# Collar width and polish rate from step heights after reverse-mask etchback

Interlayer oxide over a square aluminium bond pad forms a square mesa. A reverse-mask etch lowers the middle of the mesa to the level of the surrounding oxide, called the down level, and leaves a raised collar along the edge. For a given mesa, pitch and initial step, two quantities then set the polishing time: the collar width $b$ and the removal rate $K$ of a featureless oxide film. Both are inferred here from step heights recorded during polishing, together with their errors.

## Data

Two wafers carry the same array of bond pads of side $L=$ 80 µm on a square pitch $p=$ 120 µm. Wafer R, the reference, is polished as deposited. Wafer E has first had its mesas etched back. A profile across the oxide gives the mesa side $a=$ 82.0 µm with standard uncertainty $\sigma_a=$ 0.3 µm. This value applies to both wafers, and $L$ and $p$ are treated as exact.

The step height $h$ is the height of the raised oxide above the down level. The readings below are made for this exercise and rounded to whole nanometres.

| Reading $i$ | Time on R (s) | $h$ on R (nm) | Time on E (s) | $h$ on E (nm) |
|---|---|---|---|---|
| 0 | 0 | 903 | 0 | 896 |
| 1 | 20 | 754 | 5 | 768 |
| 2 | 40 | 618 | 10 | 631 |
| 3 | 60 | 469 | 15 | 488 |
| 4 | 80 | 326 | 20 | 361 |
| 5 | 100 | 190 | 25 | 218 |

Each height has the standard uncertainty $\sigma_h=$ 5 nm. The errors of the heights are independent of one another and of the error in $a$. The times are treated as exact.

## Forward model

**Geometry.** The mesa walls are vertical, and the collar has width $b<a/2$ on all four sides. The etched opening is then a square of side $a-2b$, with its floor at the down level. The raised area left in one cell of the array is

$$a^2-(a-2b)^2=4b(a-b).$$

Dividing by the cell area $p^2$ gives the raised densities of the two wafers:

$$\rho_R=\frac{a^2}{p^2},\qquad \rho_E=\frac{4b(a-b)}{p^2}.$$

Their ratio is

$$f=\frac{\rho_E}{\rho_R}=\frac{4b(a-b)}{a^2}.$$

For equal step heights, the volume of raised film is multiplied by this same $f$, since volume is raised area times height.

**Removal.** Four premises connect density to rate:

1. The pad touches the raised oxide and carries no load on the down areas while a step remains.
2. The load is shared evenly over the raised area, and the array is uniform, so one density describes it.
3. The oxide obeys Preston's law: removal rate is proportional to local pressure times sliding speed.
4. Both wafers are polished at the same mean pressure and speed, with the same Preston coefficient.

Let $P_0$ be the load divided by the total wafer area. Force balance puts the pressure $P_0/\rho$ on the raised oxide. If a featureless film is removed at the rate $K$ under $P_0$, the raised oxide is removed at $K/\rho$. The down areas lose nothing, so the step height falls linearly:

$$h(t)=H-St,\qquad S=\frac{K}{\rho}.$$

Here $H$ is the initial step and $S$ is a positive slope. For the two wafers,

$$S_R=\frac{Kp^2}{a^2},\qquad S_E=\frac{Kp^2}{4b(a-b)}.$$

## Inverting the model

The reference slope gives the rate directly:

$$K=S_R\frac{a^2}{p^2}.$$

In the ratio of the slopes, $K$ and $p$ cancel:

$$\frac{S_R}{S_E}=\frac{4b(a-b)}{a^2}=f.$$

This is a quadratic equation for $b$,

$$4b^2-4ab+fa^2=0,$$

with roots $b=\tfrac{a}{2}\left(1\pm\sqrt{1-f}\right)$. The upper sign gives $b>a/2$, which contradicts the existence of an opening. The collar width is therefore

$$b=\frac{a}{2}\left(1-\sqrt{1-\frac{S_R}{S_E}}\right).$$

The initial steps do not enter, so the two wafers need not start from the same height.

## From readings to slopes

Each wafer has six readings at equal intervals $\Delta t$, at times $t_i=i\,\Delta t$. The mean time is $\tfrac52\Delta t$, and the sum of squared deviations from it is $\tfrac{35}{2}\Delta t^2$. The least-squares line through the readings then has the slope

$$S=\frac{5(h_0-h_5)+3(h_1-h_4)+(h_2-h_3)}{35\,\Delta t}.$$

The squares of the six weights in the numerator add up to $2(25+9+1)=70$. With independent errors $\sigma_h$, the variance of the slope is $70\sigma_h^2/(35\Delta t)^2$, so

$$\sigma_S=\frac{\sigma_h}{\Delta t}\sqrt{\frac{2}{35}}.$$

The table yields:

- Wafer R: $S_R=$ 7.14 nm/s, with standard error 0.0598 nm/s.
- Wafer E: $S_E=$ 27.2 nm/s, with standard error 0.239 nm/s.

**Does a straight line describe the readings?** With $\bar h$ the mean height on a wafer, the scatter about the fitted line is measured by

$$\chi^2=\frac{1}{\sigma_h^2}\left[\sum_{i=0}^{5}(h_i-\bar h)^2-\frac{35}{2}S^2\Delta t^2\right].$$

Six readings minus two fitted constants leave four degrees of freedom, so the expected value is 4 if the line and $\sigma_h$ are right. The data give 2.49 for R and 3.39 for E. Both lie below 4, so the scatter gives no reason to enlarge $\sigma_h$.

The least-squares fits that turn readings into slopes are drawn here with the step heights on both wafers, for mesas of side $a=$ 82.0 µm on the pitch $p=$ 120 µm. The readings follow the straight lines, and the step on E falls 3.8 times as fast as the step on R. The line for E is continued past its last reading to zero step height and held at zero from there on.

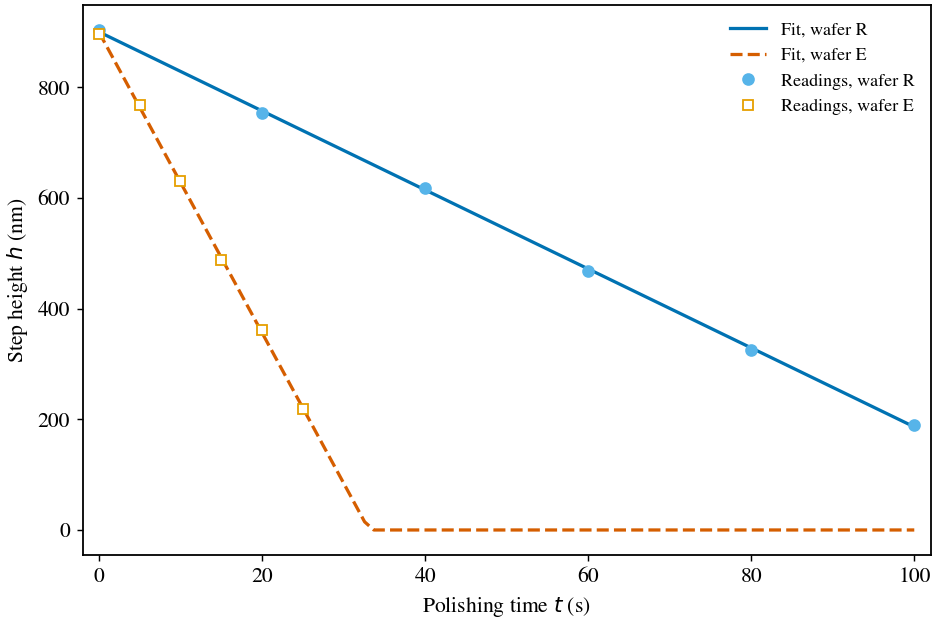

## Inferred parameters

The slope ratio is $f=$ 0.263. Inserting it and the measured mesa side gives

- collar width $b=$ 5.80 µm,
- featureless-film rate $K=$ 3.33 nm/s.

The raised density was $\rho_R=$ 0.467 before etchback and is $\rho_E=$ 0.123 after it. At equal step height, etchback leaves 26.3 percent of the raised volume for polishing.

## How the errors carry through

Relative errors are convenient because the model consists mainly of products. Write

$$\epsilon_R=\frac{\delta S_R}{S_R},\qquad \epsilon_E=\frac{\delta S_E}{S_E},\qquad \epsilon_a=\frac{\delta a}{a}.$$

To first order, the ratio has the relative error $\delta f/f=\epsilon_R-\epsilon_E$.

**Collar width.** At fixed $a$, differentiate $f=4b(a-b)/a^2$:

$$\frac{\delta f}{f}=\frac{a-2b}{a-b}\,\frac{\delta b}{b}.$$

Solving for $\delta b$ brings in the amplification factor

$$g=\frac{a-b}{a-2b}.$$

At fixed $f$, the collar width is proportional to $a$. The full first-order error is thus

$$\frac{\delta b}{b}=g(\epsilon_R-\epsilon_E)+\epsilon_a.$$

The three errors are independent, so their variances add:

$$\left(\frac{\sigma_b}{b}\right)^2=g^2\left[\left(\frac{\sigma_{S_R}}{S_R}\right)^2+\left(\frac{\sigma_{S_E}}{S_E}\right)^2\right]+\left(\frac{\sigma_a}{a}\right)^2.$$

The factor $g$ exceeds 1 for every open mesa and grows without bound as $b\to a/2$. In that limit the opening closes as the square of its side, so the raised area hardly responds to $b$. Here $g=$ 1.08.

**Polish rate.** From $K=S_Ra^2/p^2$,

$$\frac{\delta K}{K}=\epsilon_R+2\epsilon_a,\qquad
\left(\frac{\sigma_K}{K}\right)^2=\left(\frac{\sigma_{S_R}}{S_R}\right)^2+4\left(\frac{\sigma_a}{a}\right)^2.$$

The contributions, each for one standard error of its source, are:

| Source | Contribution to $\sigma_b$ (µm) | Contribution to $\sigma_K$ (nm/s) |
|---|---|---|
| Slope $S_R$ | 0.0525 | 0.0279 |
| Slope $S_E$ | 0.0552 | 0 |
| Mesa side $a$ | 0.0212 | 0.0244 |
| Combined | 0.0791 | 0.0371 |

The results with standard uncertainties are

- $b=$ 5.80 ± 0.08 µm,
- $K=$ 3.33 ± 0.04 nm/s.

**Is the linear formula adequate here?** Raise $S_R$ by one standard error and repeat the full inversion. The collar width moves by 0.0526 µm. The linear formula gives 0.0525 µm, and the two shifts agree within one percent.

## The two errors are linked

Both $b$ and $K$ use $S_R$ and $a$. Multiplying their first-order errors and averaging leaves the shared sources:

$$\frac{\operatorname{cov}(b,K)}{bK}=g\left(\frac{\sigma_{S_R}}{S_R}\right)^2+2\left(\frac{\sigma_a}{a}\right)^2.$$

Both terms are positive. An overestimated rate therefore tends to accompany an overestimated collar. The correlation coefficient, which is the covariance divided by $\sigma_b\sigma_K$, is 0.68.

Consider the distance $m$ from the edge of the metal pad inwards to the edge of the opening. With mesa, pad and opening concentric, the mesa extends beyond the metal by $(a-L)/2$ on each side, so

$$m=b-\frac{a-L}{2}.$$

An error in $a$ acts both through $b$ and directly:

$$\delta m=bg(\epsilon_R-\epsilon_E)+\left(\frac{b}{a}-\frac12\right)\delta a.$$

The result is $m=$ 4.80 ± 0.15 µm. The slope errors contribute equally to $m$ and $b$, but $\delta a$ enters $m$ with a coefficient of magnitude $\tfrac12-b/a$ and $b$ with the coefficient $b/a$. Since $b<a/4$ here, the first is larger, and so is the uncertainty of $m$.

## Errors that the fit does not show

A straight line with small scatter does not test every premise. Three departures leave the readings just as straight.

**Unequal polish rates.** Suppose wafer E was polished at the rate $K(1+\eta)$ and wafer R at $K$. Then $S_E$ is too large by the factor $1+\eta$, and the true density ratio is $(1+\eta)S_R/S_E$. For an assumed mismatch $\eta=$ 2 percent, the corrected collar is 5.92 µm, which is 0.126 µm wider than the value inferred above. This shift exceeds $\sigma_b$. Further readings on the same two wafers reduce $\sigma_S$ but leave the shift in place.

**A displaced opening.** Let the opening be shifted by $d_x$ and $d_y$, parallel to the mesa sides, with both shifts smaller than $b$ in magnitude. The opening stays inside the mesa, so the raised area is still $4b(a-b)$. The slopes therefore determine the mean of two opposite collar widths, while the narrowest side has width $b-\max(|d_x|,|d_y|)$. Alignment has to be measured separately.

**An etch that stops early.** Let the floor of the opening lie a height $r$ above the down level. While $h>r$, the pad touches the collar alone and the slope remains $K/\rho_E$. Once the collar has worn down to $r$, the whole mesa top carries load and the slope becomes $K/\rho_R$. The time to remove a step $H$ is

$$T=\frac{(H-r)\rho_E+r\rho_R}{K}
=\frac{4b(a-b)H+(a-2b)^2r}{Kp^2}.$$

The last numerator is the raised volume per cell. An early stop thus adds the time $r(\rho_R-\rho_E)/K$. For an assumed residue $r=$ 50 nm, this is 5.16 s. All readings on wafer E lie above this height, so the table cannot reveal such a residue. Readings continued to the end of the step would reveal it as a change of slope.

## Using the result for another collar

**Problem.** A new reverse mask leaves a collar $b'=$ 8 µm on the same mesas. The initial step is $H'=$ 900 nm, and the floor lies at the down level. Both values are taken as exact. How long does removal of the step take under the same polishing conditions, and what is the uncertainty?

**Solution.** The time is the initial step divided by the slope $K/\rho'$, where $\rho'=4b'(a-b')/p^2$:

$$T'=\frac{4b'(a-b')H'}{Kp^2}=\frac{4b'(a-b')H'}{S_Ra^2}.$$

The second form replaces $K$ by the data from which it was inferred. Now each independent error appears once:

$$\frac{\delta T'}{T'}=-\epsilon_R+\left(\frac{a}{a-b'}-2\right)\epsilon_a.$$

Adding the variances gives

$$T'=\text{ }$$ 44.4 ± 0.4 s.

Had $K$ and $a$ been treated as independent, the coefficient of $(\sigma_a/a)^2$ in the relative variance would have been $4+c^2$, with $c=a/(a-b')$. The correct coefficient is $(2-c)^2=4+c^2-4c$. Since $c$ is positive, ignoring the link overstates the uncertainty. Writing a prediction in terms of the original readings takes care of the link without a separate covariance term.